\section*{Layer clearing by edge etching from defects: comments in the margin}

A layer is etched sideways from the rims of pits. After $m$ cycles the expected fraction of the layer that is left is
\begin{equation}\label{main}
\theta(m)=\exp\left(-\pi n v^2m^2-\frac{\pi}{3}\,I v^2m^3\right).
\end{equation}
Here $v$ is the advance of an edge per cycle (a length), $n$ the density of initial defects, and $I$ the number of new defects per area and per cycle. The cycle count $m$ is a pure number, treated as continuous unless a problem says otherwise. The premises are these.
\begin{itemize}
\item Defects are points, placed as a Poisson process: the numbers in separate regions, and in separate intervals of $m$, are independent and have Poisson distributions with means set by $n$ and $I$.
\item A defect born at $s$ has grown by $m$ into a circular pit of radius $v(m-s)$. Initial defects have $s=0$.
\item Pits that meet merge, and their free edges keep the speed $v$.
\item The layer has no outer border from which etching could start.
\end{itemize}
Because every place is equivalent, $\theta(m)$ equals the probability that a chosen point $O$ still carries the layer. Each comment below takes up one word or factor of the statement.

\subsection*{Comment 1, on ``density'': a count is not a density}

\textbf{Problem 1.} Take a square patch of side $L$ and area $A=L^2$ with opposite sides joined, so that it has no border. No new defects appear. (a) Exactly $N$ initial defects lie on it, independently and uniformly. Find the expected fraction left, $\theta_N$, when the pit radius is $r=vm<L/2$. (b) Average over a Poisson-distributed $N$ with mean $nA$. (c) Compare with a fixed count $N=nA$.

\textbf{Solution.} (a) The point $O$ is lost as soon as one defect lies within the distance $r$ of it. The condition $r<L/2$ keeps the disc around $O$ from meeting itself across the joined sides, so its area is $\pi r^2$. One defect misses this disc with probability $1-\pi r^2/A$, and $N$ independent defects all miss it with probability
\begin{equation}\label{fixedN}
\theta_N=\left(1-\frac{\pi r^2}{A}\right)^{N}.
\end{equation}
(b) The Poisson average is an exponential series:
\begin{equation}\label{poisson}
\sum_{N=0}^{\infty}e^{-nA}\frac{(nA)^N}{N!}\left(1-\frac{\pi r^2}{A}\right)^{N}
=e^{-nA}\,e^{nA-n\pi r^2}=e^{-\pi n r^2}.
\end{equation}
The patch area has dropped out, and $r=vm$ gives the first factor of (\ref{main}).

(c) For $0<x<1$ one has $\ln(1-x)<-x$. With $x=\pi r^2/A$ and $N=nA\geq 1$ it follows that $\theta_N<e^{-\pi n r^2}$. A patch known to hold its mean number of defects is therefore cleared further, on average, than a patch of which the density alone is known. The difference vanishes for a large patch at fixed density:
\begin{equation}\label{limitN}
\lim_{N\to\infty}\left(1-\frac{\pi n r^2}{N}\right)^{N}=e^{-\pi n r^2}.
\end{equation}
When initial defects are few, the text must say which of the two data is meant. In (\ref{main}) it is the density.

\subsection*{Comment 2, on the factor one third}

\textbf{Problem 2.} Let new defects appear at the rate $I$ per area and per cycle. Find the probability that none of them has cleared $O$ by cycle $m$, and combine it with Problem 1. For the moment let defects be marked at this rate on the whole plane, cleared places included.

\textbf{Solution.} A defect born between $s$ and $s+ds$ reaches $O$ by $m$ if it lies within $v(m-s)$ of $O$. The mean number of such defects is $I\pi v^2(m-s)^2ds$, so the probability that there is none is
\begin{equation}\label{slice}
1-I\pi v^2(m-s)^2\,ds+O(ds^2).
\end{equation}
Births in separate intervals are independent. The probabilities multiply, their logarithms add, and the sum becomes an integral as the intervals shrink:
\begin{equation}\label{cone}
\ln P_{\mathrm{new}}=-\pi I v^2\int_0^m(m-s)^2\,ds=-\frac{\pi}{3}\,I v^2m^3 .
\end{equation}
Initial and new defects are independent, so $\theta=e^{-\pi n v^2m^2}P_{\mathrm{new}}$, which is (\ref{main}).

The one third is an average over ages. By cycle $m$ there are $Im$ marks per area, born uniformly between $0$ and $m$. Their mean disc area is $\pi v^2m^2/3$, one third of the area of a disc that has grown from the start. In a diagram with two axes for the plane and one for $m$, the births that can clear $O$ fill a cone of height $m$ and base radius $vm$, and the same one third is that of the cone's volume.

\subsection*{Comment 3, on ``per area'': of which area?}

\textbf{Problem 3.} A defect can form only where there is still a layer. Problem 2 nevertheless marked defects on cleared places too. Show that (\ref{main}) is unchanged when those marks are struck out, and find how many new defects really form per area.

\textbf{Solution.} Let a mark fall at the place $x$ at cycle $s$, where the layer is already gone. Then $x$ lies in a real pit with centre $y$ and birth $t<s$, so $|x-y|\leq v(s-t)$. Any point $z$ of the disc that the mark would have produced by cycle $m$ obeys $|z-x|\leq v(m-s)$. The triangle inequality gives
\begin{equation}\label{triangle}
|z-y|\leq |z-x|+|x-y|\leq v(m-s)+v(s-t)=v(m-t).
\end{equation}
Hence $z$ lies in the real pit around $y$ as well. The struck-out disc is contained in a real one at every later cycle, and the cleared area is the same with or without it. The rate $I$ in (\ref{main}) is thus the rate per area of \emph{remaining} layer.

The number that really forms is smaller than $Im$. A mark born at $s$ is independent of all that happened before $s$, so it meets the layer with probability $\theta(s)$. Per area of the original layer the expected number of new defects is
\begin{equation}\label{formed}
N_{\mathrm{new}}(m)=I\int_0^m\theta(s)\,ds .
\end{equation}
To obtain $I$ from a count of formed defects one divides by this integral and not by $m$.

\subsection*{Comment 4, on ``edge etching'': how much edge is there?}

\textbf{Problem 4.} Find the length $\ell(m)$ of free edge per area of the original layer by counting circles. Check it against (\ref{main}), and find the condition for the longest edge.

\textbf{Solution.} First add up the circumferences of all discs as if they did not overlap. Per area this gives
\begin{equation}\label{perimeter}
p(m)=2\pi n v m+\int_0^m 2\pi I v(m-s)\,ds=2\pi n v m+\pi I v m^2 .
\end{equation}
A point on one of these circles is free edge if no other disc covers it. The other defects of a Poisson process are independent of the chosen one and have unchanged densities, so this probability is $\theta(m)$. Marks on cleared places do no harm, because their discs lie inside real pits. Therefore
\begin{equation}\label{edge}
\ell(m)=\theta(m)\left(2\pi n v m+\pi I v m^2\right).
\end{equation}
During $dm$ each free edge sweeps a strip of width $v\,dm$, so the layer must obey $-d\theta/dm=v\ell$. Differentiation of (\ref{main}) gives
\begin{equation}\label{rate}
-\frac{d\theta}{dm}=\theta\left(2\pi n v^2m+\pi I v^2m^2\right)=v\,\ell(m),
\end{equation}
in agreement with the count of circles.

For the maximum write $\alpha=\pi n v^2$, $\beta=\pi I v^2/3$ and $h=2\alpha m+3\beta m^2$, so that $v\ell=\theta h$ and $\theta'=-\theta h$. Then $(\theta h)'=\theta(h'-h^2)$, and the longest edge occurs at
\begin{equation}\label{peak}
h'=h^2,\qquad 2\alpha+6\beta m=\left(2\alpha m+3\beta m^2\right)^2 .
\end{equation}
There is one positive solution. With $u=3\beta m$,
\begin{equation}\label{ratio}
\frac{h'}{h^2}=\frac{1}{m^2}\,\frac{2\alpha+2u}{(2\alpha+u)^2},\qquad
\frac{d}{du}\,\frac{2\alpha+2u}{(2\alpha+u)^2}=-\frac{2u}{(2\alpha+u)^3}\leq 0 ,
\end{equation}
so the ratio falls steadily from infinity to zero and passes 1 once.

Two limits follow. With initial defects alone, $m^2=1/(2\alpha)$ and the fraction left at the peak is $e^{-1/2}$. With new defects alone, $m^3=2/(3\beta)$ and it is $e^{-2/3}$. Neither value depends on $v$ or on the defect density.

\subsection*{Comment 5, on ``continuous $m$''}

\textbf{Problem 5.} Let the edges advance in one step $v$ per cycle, and let the new defects of a cycle, with mean $I$ per area, all appear at one moment: (a) just before the step, (b) just after it. What replaces $m^3/3$ in (\ref{main}) for a whole number $m$ of cycles? In what sense is $m^3/3$ the limit?

\textbf{Solution.} The initial pits have made $m$ steps in both cases, and their term $\pi n v^2m^2$ stands. In case (a) the defects of cycle $j$ make $m-j+1$ steps, in case (b) they make $m-j$. The integral of Problem 2 becomes a sum of squares:
\begin{equation}\label{sums}
C_a=\sum_{j=1}^{m}(m-j+1)^2=\frac{m(m+1)(2m+1)}{6},\qquad
C_b=\sum_{j=1}^{m}(m-j)^2=\frac{m(m-1)(2m-1)}{6}.
\end{equation}
Relative to $m^3/3$ they are
\begin{equation}\label{relative}
\frac{3C_a}{m^3}=1+\frac{3}{2m}+\frac{1}{2m^2},\qquad
\frac{3C_b}{m^3}=1-\frac{3}{2m}+\frac{1}{2m^2}.
\end{equation}
For $m\geq 1$ the continuous value lies between the two, since $3/(2m)>1/(2m^2)$. The convention matters at order $1/m$.

To reach the limit, cut each cycle into $K$ equal parts, each with the advance $v/K$ and $I/K$ new defects per area. Case (a) then gives $I v^2/K^3$ times the sum of the first $Km$ squares, and
\begin{equation}\label{fine}
\lim_{K\to\infty}\frac{1}{K^3}\,\frac{Km(Km+1)(2Km+1)}{6}=\frac{m^3}{3}.
\end{equation}
The continuous form therefore belongs to edges that move steadily and defects that arrive evenly through the cycle.

\subsection*{Comment 6, on ``few'': few compared with what?}

\textbf{Problem 6.} The layer counts as cleared when the expected fraction left has fallen to $\varepsilon<1$. With $I>0$, bound the required number of cycles $m_\varepsilon$ from both sides, and state when initial defects are few.

\textbf{Solution.} Put $\Lambda=\ln(1/\varepsilon)$. The condition is
\begin{equation}\label{cubic}
\pi n v^2m_\varepsilon^2+\frac{\pi}{3}\,I v^2m_\varepsilon^3=\Lambda .
\end{equation}
The left side rises with $m_\varepsilon$, so there is one positive root. Without initial defects it is
\begin{equation}\label{mzero}
m_0=\left(\frac{3\Lambda}{\pi I v^2}\right)^{1/3}.
\end{equation}
For $n>0$ the first term in (\ref{cubic}) is positive, and $m_\varepsilon<m_0$. For the other bound complete the cube:
\begin{equation}\label{cube}
\frac{\pi}{3}Iv^2\left(m+\frac{n}{I}\right)^3
=\frac{\pi}{3}Iv^2m^3+\pi n v^2m^2+\frac{\pi n^2v^2m}{I}+\frac{\pi n^3v^2}{3I^2}.
\end{equation}
At $m=m_\varepsilon$ the first two terms on the right add up to $\Lambda$ and the others are positive. The left side thus exceeds $\Lambda$, which means $m_\varepsilon+n/I>m_0$. Together,
\begin{equation}\label{bounds}
m_0-\frac{n}{I}<m_\varepsilon<m_0 .
\end{equation}
Initial defects bring the end forward by less than $n/I$ cycles, the number of cycles in which the same density of new marks would appear. The extra terms in (\ref{cube}) are of second order in $n$, so the gain tends to $n/I$ to first order, whatever $v$ and $\varepsilon$ are.

Initial defects are few, as far as the clearing time is concerned, when $n/I\ll m_0$. The two terms of (\ref{cubic}) are equal at
\begin{equation}\label{cross}
m_\times=\frac{3n}{I}.
\end{equation}
Before $m_\times$ the initial defects contribute more to the exponent, after it the new ones do.

\subsection*{Comment 7, on use: graphene edges in a hydrogen plasma}

\textbf{Problem 7.} A single graphene layer lies on a support that is taken as inert. In each cycle a hydrogen plasma moves every graphene edge back by the same distance and opens a few new defects. The model has the assumed values $v$ = 2 nm per cycle, $n$ = 10⁸ cm$^{-2}$ and $I$ = 5 × 10⁶ cm$^{-2}$ per cycle. Pits are taken as circular. (a) How many cycles leave the fraction $\varepsilon$ = 0.01, and which defects do the work? (b) When is the edge longest? (c) How many new defects have formed by the end? (d) What changes on a patch of side 2000 nm with joined sides, if its initial defects have been counted? (e) How much does the moment of defect formation within a cycle matter?

\textbf{Solution.} (a) Equation (\ref{mzero}) gives $m_0$ = 280.2, and $n/I$ = 20.0. By (\ref{bounds}) the answer lies between 260.2 and 280.2 cycles. The root of (\ref{cubic}) is $m_\varepsilon$ = 261.5, so 262 whole cycles are needed. The initial defects save 18.6 cycles. The two contributions are equal at $m_\times$ = 60.0, and at the end the new defects supply the share 0.813 of the exponent. With $I=0$ the same initial defects would need $\sqrt{\Lambda/(\pi n v^2)}$ = 605.4 cycles. In this model the clearing time is governed by the defects that the plasma makes.

The plot below shows $m_\varepsilon$ and its two bounds from (\ref{bounds}) against the initial defect density $n$, with $v$ = 2 nm per cycle, $I$ = 5 × 10⁶ cm$^{-2}$ per cycle and $\varepsilon$ = 0.01 held fixed. At small $n$ the root follows the lower bound, so that each initial defect counts in full. At larger $n$ it falls more slowly than this bound, and further initial defects save fewer and fewer cycles.

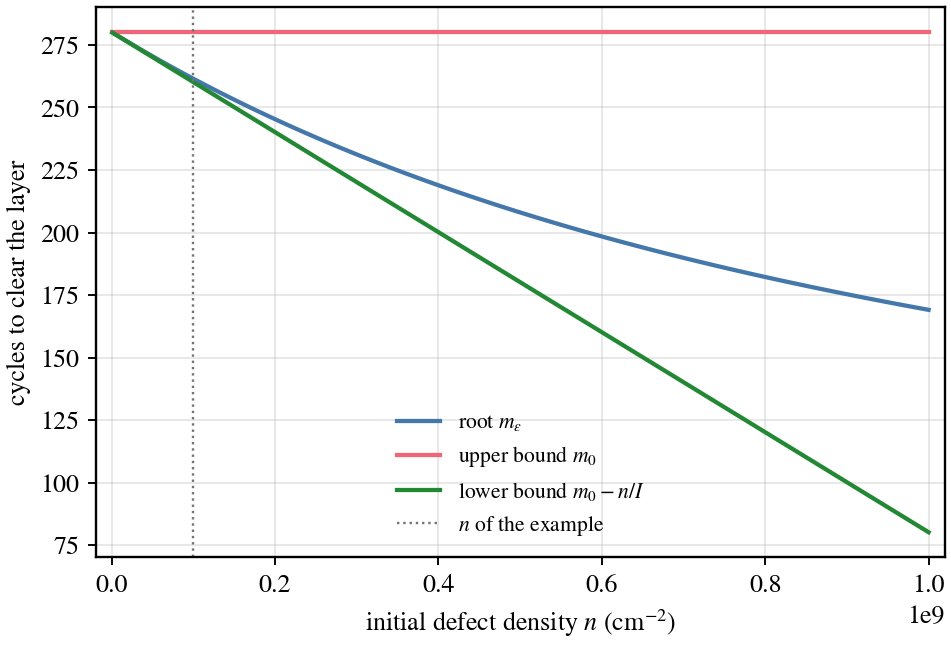

(b) Equation (\ref{peak}) has its root at $m$ = 128.9. There the fraction left is 0.518, between the limits $e^{-2/3}$ and $e^{-1/2}$ of Problem 4. The edge length is $\ell$ = 3.54 × 10⁴ cm$^{-1}$, that is, centimetres of edge per square centimetre of original layer. By (\ref{rate}) the carbon removed per cycle is also largest at this point.

(c) Equation (\ref{formed}) gives 6.65 × 10⁸ cm$^{-2}$ by cycle $m_\varepsilon$. The product $Im_\varepsilon$ would be 1.31 × 10⁹ cm$^{-2}$, because it includes marks on places already cleared.

(d) The patch has the mean number $nA=4$ of initial defects. If $N$ of them have been counted, (\ref{fixedN}) replaces the first factor of (\ref{main}), while the factor for new defects stays:
\begin{equation}\label{counted}
\theta_N(m)=\left(1-\frac{\pi v^2m^2}{A}\right)^{N}\exp\left(-\frac{\pi}{3}\,I v^2m^3\right),\qquad vm<\frac{L}{2}.
\end{equation}
The expected fractions left are

\begin{center}
\begin{tabular}{cccc}
\hline
cycles & density known & none counted & four counted\\
$m$ & $\theta$ & $\theta_0$ & $\theta_4$\\
\hline
75 & 0.853 & 0.915 & 0.852\\
150 & 0.372 & 0.493 & 0.368\\
225 & 0.0487 & 0.0920 & 0.0460\\
\hline
\end{tabular}
\end{center}

In each row $\theta_4<\theta<\theta_0$, as Problem 1 requires. A patch without initial defects occurs with probability $e^{-nA}$ = 0.0183. It reaches $\varepsilon$ at $m_0$, the upper bound of (\ref{bounds}). The pit radius $vm_0$ = 560 nm is still below half the side, so (\ref{counted}) applies up to that point. Even a patch that starts without a defect is thus cleared at most $n/I$ cycles later than the value for the density alone.

(e) At $m$ = 150 the continuous form leaves 0.3717. By (\ref{sums}), defects that form just before each step give 0.3691, and defects that form just after it give 0.3744. The continuous value lies between them, as Problem 5 showed.